Dear colleague,

In spin-current density functional theory the exchange-correlation field can exert a local torque on the magnetisation, but a symmetry ties this torque to the way the functional depends on the currents. I derive the symmetry and the two identities that follow from it, and then evaluate each term for a spin spiral in a model of fcc iron.

**Conventions and premises**

I use Hartree atomic units, with $c$ the speed of light and $p_k=-i\partial_k$. The indices $k,l$ label directions in space, $\alpha,\beta,\gamma$ label spin components along the same axes, and repeated indices are summed. Bold letters are vectors in spin space, and dots and crosses act on the spin index. Thus $A_k$ is a spin scalar, while $\mathbf A_k$ is a different object with components $A_k^\alpha$. The Pauli matrices obey $\sigma^\alpha\sigma^\beta=\delta_{\alpha\beta}+i\epsilon_{\alpha\beta\gamma}\sigma^\gamma$. Integrals run over space.

The premises are these.

1. The electrons have the one-electron Hamiltonian (2) below. Their interaction $\hat V_{ee}$ depends on their positions and not on their spins. States may be pure or mixed and have finite kinetic energy.
2. Either the system is finite and the transformations used below equal the identity outside a bounded region, or all fields are periodic in a cell. Integration by parts then leaves no surface term.
3. The exchange-correlation energy is differentiable at the densities considered. These densities and the functional derivatives are continuously differentiable in space.

The one-electron density matrix of any state can be written in terms of two-component natural spinors $\psi_i$ with occupations $f_i$. I abbreviate $\sum_i f_i\,\psi_i^\dagger X\psi_i$ as $\psi^\dagger X\psi$. The basic variables are

$$n=\psi^\dagger\psi,\qquad \mathbf m=\psi^\dagger\boldsymbol\sigma\psi,\qquad j_k=\mathrm{Re}\,\psi^\dagger p_k\psi,\qquad \mathbf J_k=\mathrm{Re}\,\psi^\dagger\boldsymbol\sigma p_k\psi. \tag{1}$$

They are the number density, the spin polarisation density, the paramagnetic current and the paramagnetic spin current, and I write $\rho$ for the whole set. The spin magnetic moment density that you would measure is $-\mu_B\mathbf m$.

**Spin-orbit coupling as a vector potential**

Let $v$ be the potential energy of an electron in a given electrostatic field, and $A_k^{\rm ext}$ the Gaussian magnetic vector potential divided by $c$. The Pauli Hamiltonian with Zeeman and spin-orbit terms is

$$h=\tfrac12(p_k+A_k^{\rm ext})(p_k+A_k^{\rm ext})+v+\tfrac12\epsilon_{\alpha lk}\sigma^\alpha\partial_lA_k^{\rm ext}+\frac{1}{4c^2}\epsilon_{\alpha lk}\sigma^\alpha(\partial_lv)(p_k+A_k^{\rm ext}). \tag{2}$$

The last term is linear in the momentum, with a coefficient that carries a spin index. I therefore define

$$A_k^{{\rm ext},\alpha}=\frac{\epsilon_{\alpha lk}\,\partial_lv}{4c^2}. \tag{3}$$

Its divergence $\partial_kA_k^{{\rm ext},\alpha}$ vanishes, because $\partial_k\partial_lv$ is symmetric in $k,l$ and $\epsilon_{\alpha lk}$ is antisymmetric. Its order relative to $p_k$ in the sum over $k$ is then immaterial, and (2) becomes

$$h=\tfrac12p_kp_k+v^{\rm ext}+\mathbf b^{\rm ext}\cdot\boldsymbol\sigma+\tfrac12(p_k\mathcal A_k+\mathcal A_kp_k),\qquad \mathcal A_k=A_k^{\rm ext}+\mathbf A_k^{\rm ext}\cdot\boldsymbol\sigma. \tag{4}$$

Here $v^{\rm ext}=v+\tfrac12A_k^{\rm ext}A_k^{\rm ext}$ and $b^{{\rm ext},\alpha}=\tfrac12\epsilon_{\alpha lk}\,\partial_lA_k^{\rm ext}+A_k^{\rm ext}A_k^{{\rm ext},\alpha}$, whose second term comes from the spin-orbit operator. Since $\mathcal A_k$ and $p_k$ are Hermitian, the last term of (4) has the expectation value $\int\mathrm{Re}\,\psi^\dagger\mathcal A_kp_k\psi$. With $\hat T$ the kinetic energy operator, the total energy is

$$E=\langle\hat T+\hat V_{ee}\rangle+\int\left(n\,v^{\rm ext}+\mathbf m\cdot\mathbf b^{\rm ext}+j_kA_k^{\rm ext}+\mathbf J_k\cdot\mathbf A_k^{\rm ext}\right). \tag{5}$$

The spin-orbit potential (3) couples to $\mathbf J_k$ just as the magnetic vector potential couples to $j_k$.

**Local phase changes and spin rotations**

Apply to every electron the smooth, position-dependent unitary matrix

$$U(\mathbf r)=e^{i\chi(\mathbf r)}\,e^{i\boldsymbol\lambda(\mathbf r)\cdot\boldsymbol\sigma},$$

with real $\chi$ and $\boldsymbol\lambda$. The first factor belongs to U(1) and the second to SU(2). The many-electron operator is a product of identical factors, one for each electron, so it preserves antisymmetry. Each natural spinor becomes $U\psi_i$ and keeps its occupation.

Two quantities describe the effect of $U$:

$$U^\dagger\sigma^\alpha U=R_{\alpha\beta}\sigma^\beta,\qquad G_k=-iU^\dagger\partial_kU=g_k+\mathbf g_k\cdot\boldsymbol\sigma. \tag{6}$$

The matrix $R$ is a rotation in spin space. Differentiating $U^\dagger U=1$ shows that $G_k$ is Hermitian, so $g_k$ and $\mathbf g_k$ are real. The product rule gives

$$p_kU\psi=U(p_k+G_k)\psi. \tag{7}$$

It follows that $U(p_k+\mathcal A_k)U^\dagger=p_k+U(\mathcal A_k-G_k)U^\dagger$. This is the transformation law of a U(1) × SU(2) gauge potential, and it is the sense in which (3) is an SU(2) potential.

Now insert $U\psi$ into (1) and use (6) and (7). The transformed spin current is $R_{\alpha\beta}\,\mathrm{Re}\,\psi^\dagger\sigma^\beta(p_k+G_k)\psi$. The Pauli algebra gives $\mathrm{Re}\,\psi^\dagger\sigma^\beta\sigma^\gamma\psi=n\,\delta_{\beta\gamma}$, because the term with $\epsilon$ is imaginary. The new densities $\rho'$ are therefore

$$\begin{aligned}n'&=n, & j_k'&=j_k+n\,g_k+\mathbf m\cdot\mathbf g_k,\\ \mathbf m'&=R\,\mathbf m, & \mathbf J_k'&=R\,(\mathbf J_k+\mathbf m\,g_k+n\,\mathbf g_k).\end{aligned} \tag{8}$$

The kinetic energy is $\tfrac12\int(p_k\psi)^\dagger(p_k\psi)$. By (7) it changes by $\int(\mathrm{Re}\,\psi^\dagger G_kp_k\psi+\tfrac12\psi^\dagger G_kG_k\psi)$. With $G_kG_k=g_kg_k+\mathbf g_k\cdot\mathbf g_k+2g_k\,\mathbf g_k\cdot\boldsymbol\sigma$, this change is

$$\Delta[\rho,U]=\int\left[g_kj_k+\mathbf g_k\cdot\mathbf J_k+\tfrac12n\,(g_kg_k+\mathbf g_k\cdot\mathbf g_k)+g_k\,\mathbf g_k\cdot\mathbf m\right]. \tag{9}$$

The interaction energy does not change: by premise 1, $\hat V_{ee}$ multiplies the wave function by a spin-independent function of the positions, and so commutes with every factor $U$.

The right-hand sides of (8) and (9) contain the state through $\rho$ alone. All states that share the densities $\rho$ therefore go over into states that share the densities $\rho'$, and they all gain the same kinetic energy.

**Invariance of the exchange-correlation energy**

For a set of densities that at least one state $\Gamma$ produces, define

$$F[\rho]=\inf_{\Gamma\to\rho}\langle\hat T+\hat V_{ee}\rangle_\Gamma,\qquad T_s[\rho]=\inf_{\Gamma\to\rho}\langle\hat T\rangle_\Gamma,\qquad E_{xc}=F-T_s-E_H, \tag{10}$$

where each search runs over all states with densities $\rho$, and $E_H[n]$ is the Hartree energy.

The transformation $U$ maps the states with densities $\rho$ into those with densities $\rho'$, and $U^\dagger$ maps them back, so the correspondence is one to one. Along it, each of the two expectation values in (10) shifts by the same constant $\Delta$. A constant shift of a set of numbers shifts its infimum by that constant. Hence

$$F[\rho']=F[\rho]+\Delta,\qquad T_s[\rho']=T_s[\rho]+\Delta.$$

The Hartree energy is unchanged because $n'=n$. In the difference that defines $E_{xc}$ the shift cancels:

$$E_{xc}[n',\mathbf m',j',\mathbf J']=E_{xc}[n,\mathbf m,j,\mathbf J]. \tag{11}$$

This is the local U(1) × SU(2) invariance. It holds for finite transformations, and its proof has not used premise 3.

**The two local identities**

Using premise 3, I define the exchange-correlation potentials, all with a plus sign, by

$$\delta E_{xc}=\int\left(v_{xc}\,\delta n+\mathbf b\cdot\delta\mathbf m+A_k\,\delta j_k+\mathbf A_k\cdot\delta\mathbf J_k\right). \tag{12}$$

Take $\chi$ and $\boldsymbol\lambda$ infinitesimal. To first order, $g_k=\partial_k\chi$ and $\mathbf g_k=\partial_k\boldsymbol\lambda$, while

$$U^\dagger\sigma^\alpha U=\sigma^\alpha+i\lambda^\beta[\sigma^\alpha,\sigma^\beta]=\sigma^\alpha-2\epsilon_{\alpha\beta\gamma}\lambda^\beta\sigma^\gamma.$$

Thus $R$ adds $-2\boldsymbol\lambda\times\mathbf w$ to any spin vector $\mathbf w$. Equations (8) reduce to $\delta n=0$ and

$$\begin{aligned}\delta\mathbf m&=-2\boldsymbol\lambda\times\mathbf m,\\ \delta j_k&=n\,\partial_k\chi+\mathbf m\cdot\partial_k\boldsymbol\lambda,\\ \delta\mathbf J_k&=-2\boldsymbol\lambda\times\mathbf J_k+\mathbf m\,\partial_k\chi+n\,\partial_k\boldsymbol\lambda.\end{aligned} \tag{13}$$

Insert these into (12). The cyclic property of the triple product gives $\mathbf b\cdot(\boldsymbol\lambda\times\mathbf m)=\boldsymbol\lambda\cdot(\mathbf m\times\mathbf b)$, and likewise for the term with $\mathbf J_k$. Collecting terms,

$$\delta E_{xc}=\int\left[(nA_k+\mathbf m\cdot\mathbf A_k)\,\partial_k\chi+(n\mathbf A_k+\mathbf mA_k)\cdot\partial_k\boldsymbol\lambda-2\boldsymbol\lambda\cdot(\mathbf m\times\mathbf b+\mathbf J_k\times\mathbf A_k)\right].$$

By premise 2 the derivatives can be moved off $\chi$ and $\boldsymbol\lambda$:

$$\delta E_{xc}=-\int\chi\,\partial_k(nA_k+\mathbf m\cdot\mathbf A_k)-\int\boldsymbol\lambda\cdot\left[\partial_k(n\mathbf A_k+\mathbf mA_k)+2(\mathbf m\times\mathbf b+\mathbf J_k\times\mathbf A_k)\right].$$

By (11) this vanishes for every choice of the four independent functions $\chi$ and $\lambda^\alpha$. Their coefficients are continuous, so each must vanish at every point:

$$\boxed{\;\partial_k(nA_k+\mathbf m\cdot\mathbf A_k)=0\;} \tag{14}$$

$$\boxed{\;\partial_k(n\mathbf A_k+\mathbf mA_k)=-2\,(\mathbf m\times\mathbf b+\mathbf J_k\times\mathbf A_k)\;} \tag{15}$$

These are the identities I promised you. They hold under premises 1 to 3, whether or not $\rho$ belongs to a ground state. They also hold for any differentiable approximation to $E_{xc}$ that is stationary under (13).

**What the identities imply**

A term $\mathbf b\cdot\boldsymbol\sigma$ in a Hamiltonian turns the spin at the rate $i[\mathbf b\cdot\boldsymbol\sigma,\boldsymbol\sigma]=2\,\mathbf b\times\boldsymbol\sigma$. So $-2\,\mathbf m\times\mathbf b$ is the local torque of the exchange-correlation field, expressed as a rate of change of $\mathbf m$. Equation (15) says that this torque and the one on the spin current add up to a divergence. Integrate it over a periodic cell, or over a finite system in which $n\mathbf A_k+\mathbf mA_k$ decays faster than $1/r^2$. The result is

$$\int(\mathbf m\times\mathbf b+\mathbf J_k\times\mathbf A_k)=0. \tag{16}$$

If an invariant approximation depends on $n$ and $\mathbf m$ but not on the currents, then $A_k$ and $\mathbf A_k$ vanish, and (15) forces $\mathbf m\times\mathbf b=0$ at every point. An invariant functional must therefore depend on the currents if it is to exert a local torque.

The identities also connect the Kohn-Sham system to the physical one. A ground state minimises (5), so its energy is stationary under (13). By (9), the first-order change of the kinetic energy is $\int(j_k\,\partial_k\chi+\mathbf J_k\cdot\partial_k\boldsymbol\lambda)$. The external terms of (5) have the same form as (12). Repeating the steps that led to (14) and (15) gives the balance of charge and spin:

$$\begin{aligned}\partial_k(j_k+nA_k^{\rm ext}+\mathbf m\cdot\mathbf A_k^{\rm ext})&=0,\\ \partial_k(\mathbf J_k+n\mathbf A_k^{\rm ext}+\mathbf mA_k^{\rm ext})&=-2\,(\mathbf m\times\mathbf b^{\rm ext}+\mathbf J_k\times\mathbf A_k^{\rm ext}).\end{aligned} \tag{17}$$

The Kohn-Sham Hamiltonian is (4) with the Hartree potential and $v_{xc}$ added to $v^{\rm ext}$, and with $\mathbf b$, $A_k$ and $\mathbf A_k$ added to their external counterparts. Its ground state obeys (17) with these total potentials, by the same argument without $\hat V_{ee}$. At fixed densities the potentials enter (17) linearly, and the added terms are those of (14) and (15). Self-consistent Kohn-Sham densities therefore satisfy the physical balance (17) if and only if the functional satisfies (14) and (15) at those densities.

**An invariant model functional**

To put numbers on these terms I need an explicit functional. Consider

$$\mathbf D_k=\partial_k\mathbf m+\frac2n\,\mathbf J_k\times\mathbf m. \tag{18}$$

Under (13), the first term acquires the extra piece $-2\,\partial_k\boldsymbol\lambda\times\mathbf m$ and the second acquires $+2\,\partial_k\boldsymbol\lambda\times\mathbf m$, so these cancel. The piece with $\partial_k\chi$ contains $\mathbf m\times\mathbf m=0$. What remains is a rotation, $\delta\mathbf D_k=-2\boldsymbol\lambda\times\mathbf D_k$, which leaves $\mathbf D_k\cdot\mathbf D_k$ unchanged. I take as the model

$$E_{xc}^{\rm model}=\int\left[\varepsilon(n,|\mathbf m|)+\tfrac12\kappa\,\mathbf D_k\cdot\mathbf D_k\right], \tag{19}$$

with an arbitrary smooth function $\varepsilon$ and an assumed constant $\kappa$. The variation of its second term at fixed $n$ is

$$\int\kappa\,\mathbf D_k\cdot\left[\partial_k\delta\mathbf m+\frac2n\left(\mathbf J_k\times\delta\mathbf m+\delta\mathbf J_k\times\mathbf m\right)\right].$$

One integration by parts and the cyclic rule give

$$\mathbf b=\frac{\partial\varepsilon}{\partial|\mathbf m|}\frac{\mathbf m}{|\mathbf m|}-\kappa\,\partial_k\mathbf D_k+\frac{2\kappa}{n}\mathbf D_k\times\mathbf J_k,\qquad \mathbf A_k=\frac{2\kappa}{n}\,\mathbf m\times\mathbf D_k,\qquad A_k=0. \tag{20}$$

Identity (14) is satisfied because $A_k=0$ and $\mathbf m\cdot\mathbf A_k=0$. The part of $\mathbf b$ that comes from $\varepsilon$ is parallel to $\mathbf m$ and exerts no torque.

**A spin spiral in a model of fcc iron**

I represent the metal by electrons of uniform density $n$ in a constant potential $v$, with no magnetic field. The potential (3) then vanishes, as do $A_k^{\rm ext}$ and $\mathbf b^{\rm ext}$. I prescribe the densities as a conical spiral of wave number $q$ along $z$. In the right-handed frame $\mathbf e_1=(\cos qz,\sin qz,0)$, $\mathbf e_2=(-\sin qz,\cos qz,0)$, $\mathbf e_3=(0,0,1)$,

$$\mathbf m=m_0(\sin\theta\,\mathbf e_1+\cos\theta\,\mathbf e_3),$$

with constant magnitude $m_0$ and cone angle $\theta$.

I set $j_k=0$ and $\mathbf J_x=\mathbf J_y=0$, and let $\mathbf J_z$ have constant components in this frame, so that $\partial_z\mathbf J_z=q\,\mathbf e_3\times\mathbf J_z$. The balance (17) requires this derivative to vanish. The spin current therefore points along the cone axis:

$$\mathbf J_z=-\tfrac12\,s\,n\,q\,\mathbf e_3,$$

where $s$ is a pure number. For orientation, $U=e^{-iqz\sigma^z/2}$ has $\mathbf g_z=-\tfrac12q\,\mathbf e_3$, so by (8) a rigid twist of a uniform ferromagnet without currents produces the spin current with $s=1$.

With $\partial_z\mathbf e_1=q\,\mathbf e_2$ and $\partial_z\mathbf e_2=-q\,\mathbf e_1$, equations (18) and (20) give

$$\begin{aligned}\mathbf D_z&=(1-s)\,q\,m_0\sin\theta\;\mathbf e_2,\\ \mathbf b&=\frac{\partial\varepsilon}{\partial|\mathbf m|}\frac{\mathbf m}{m_0}+\kappa(1-s)^2q^2m_0\sin\theta\;\mathbf e_1,\\ \mathbf A_z&=\frac{2\kappa}{n}(1-s)\,q\,m_0^2\sin\theta\,(\sin\theta\,\mathbf e_3-\cos\theta\,\mathbf e_1).\end{aligned}$$

The gradient energy vanishes at $s=1$, as invariance demands of a rigid twist. With the abbreviation $\tau=\kappa m_0^2q^2\sin\theta\cos\theta$, the three terms of (15) are

$$\mathbf m\times\mathbf b=(1-s)^2\tau\,\mathbf e_2,\qquad \mathbf J_z\times\mathbf A_z=s(1-s)\,\tau\,\mathbf e_2,\qquad \partial_z(n\mathbf A_z)=-2(1-s)\,\tau\,\mathbf e_2. \tag{21}$$

Since $(1-s)^2+s(1-s)=1-s$, they satisfy (15) for every $s$, $q$ and $\theta$.

All the parameters that follow are assumed, so the results belong to the model and are not properties of real iron. I assume a cubic lattice parameter $a$ of 0.36 nm, with four atoms in the cube, and 8 electrons and a moment of 2 Bohr magnetons per atom. I further assume a spiral period of 5 lattice parameters, a cone angle of 60 degrees, a value of 0.6 for $s$, and a value of 1 eV/nm for $\kappa m_0^2$.

Then $n$ is 686 nm⁻³, $m_0$ is 171 nm⁻³ and $q$ is 3.49 nm⁻¹. Multiplied by the atomic volume $a^3/4$, the scale $\tau$ is 61.5 meV, and the terms (21) are as follows.

| Term | Component along $\mathbf e_2$, meV per atom |
|---|---|
| $\mathbf m\times\mathbf b$ | 9.85 |
| $\mathbf J_z\times\mathbf A_z$ | 14.8 |
| $-2(\mathbf m\times\mathbf b+\mathbf J_z\times\mathbf A_z)$ | −49.2 |
| $\partial_z(n\mathbf A_z)$ | −49.2 |

The part of $\mathbf b$ perpendicular to $\mathbf m$ has the magnitude $|\mathbf m\times\mathbf b|/m_0$, which is 4.92 meV. In your units this is the Zeeman energy $\mu_BB$ of a field of 85.1 T. The spin-current term is larger still, by a factor of 1.5, and the divergence balances the two together.

The spin-current parameter $s$ is varied in the figure, which shows the three terms (21) with $\tau$ held at 61.5 meV per atom. The two torque terms are parabolas in $s$, but their sum is a straight line, and the divergence is $-2$ times that sum throughout. The spin-current term vanishes at $s=0$ and exceeds $\mathbf m\times\mathbf b$ for $\tfrac12<s<1$, and all three terms vanish at the rigid twist, $s=1$.

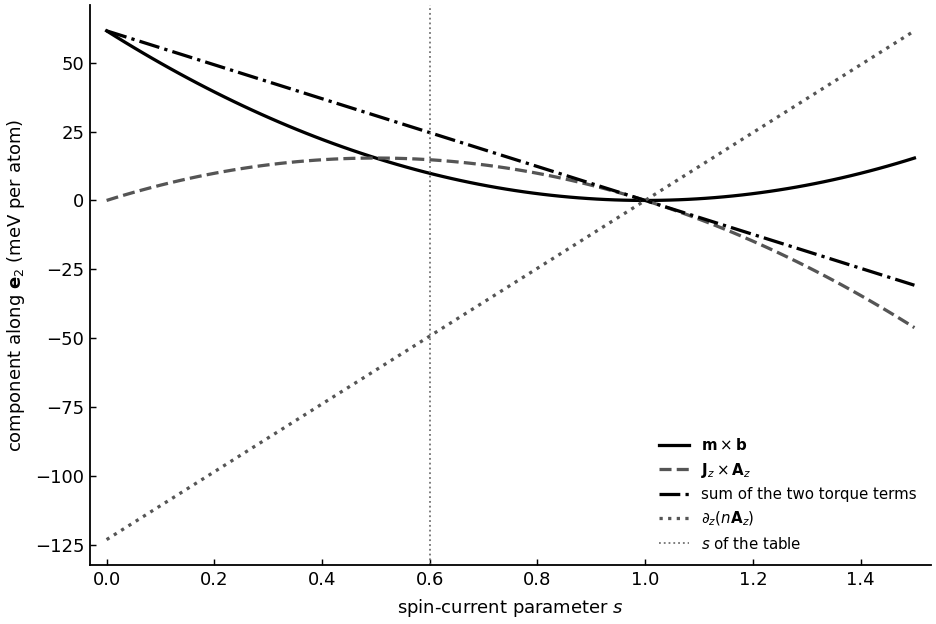

If you replace $\mathbf D_k$ by $\partial_k\mathbf m$ in (19), the functional loses its invariance. Then $\mathbf A_z=0$ and $\mathbf m\times\mathbf b=\tau\,\mathbf e_2$, so the two sides of (15) differ by 123 meV per atom. Because $\mathbf e_2$ averages to zero over one period, this functional still passes the integrated test (16). Its Kohn-Sham balance would nevertheless demand $\partial_z\mathbf J_z=-2\tau\,\mathbf e_2$ at every point of the spiral, where the physical balance (17) demands zero.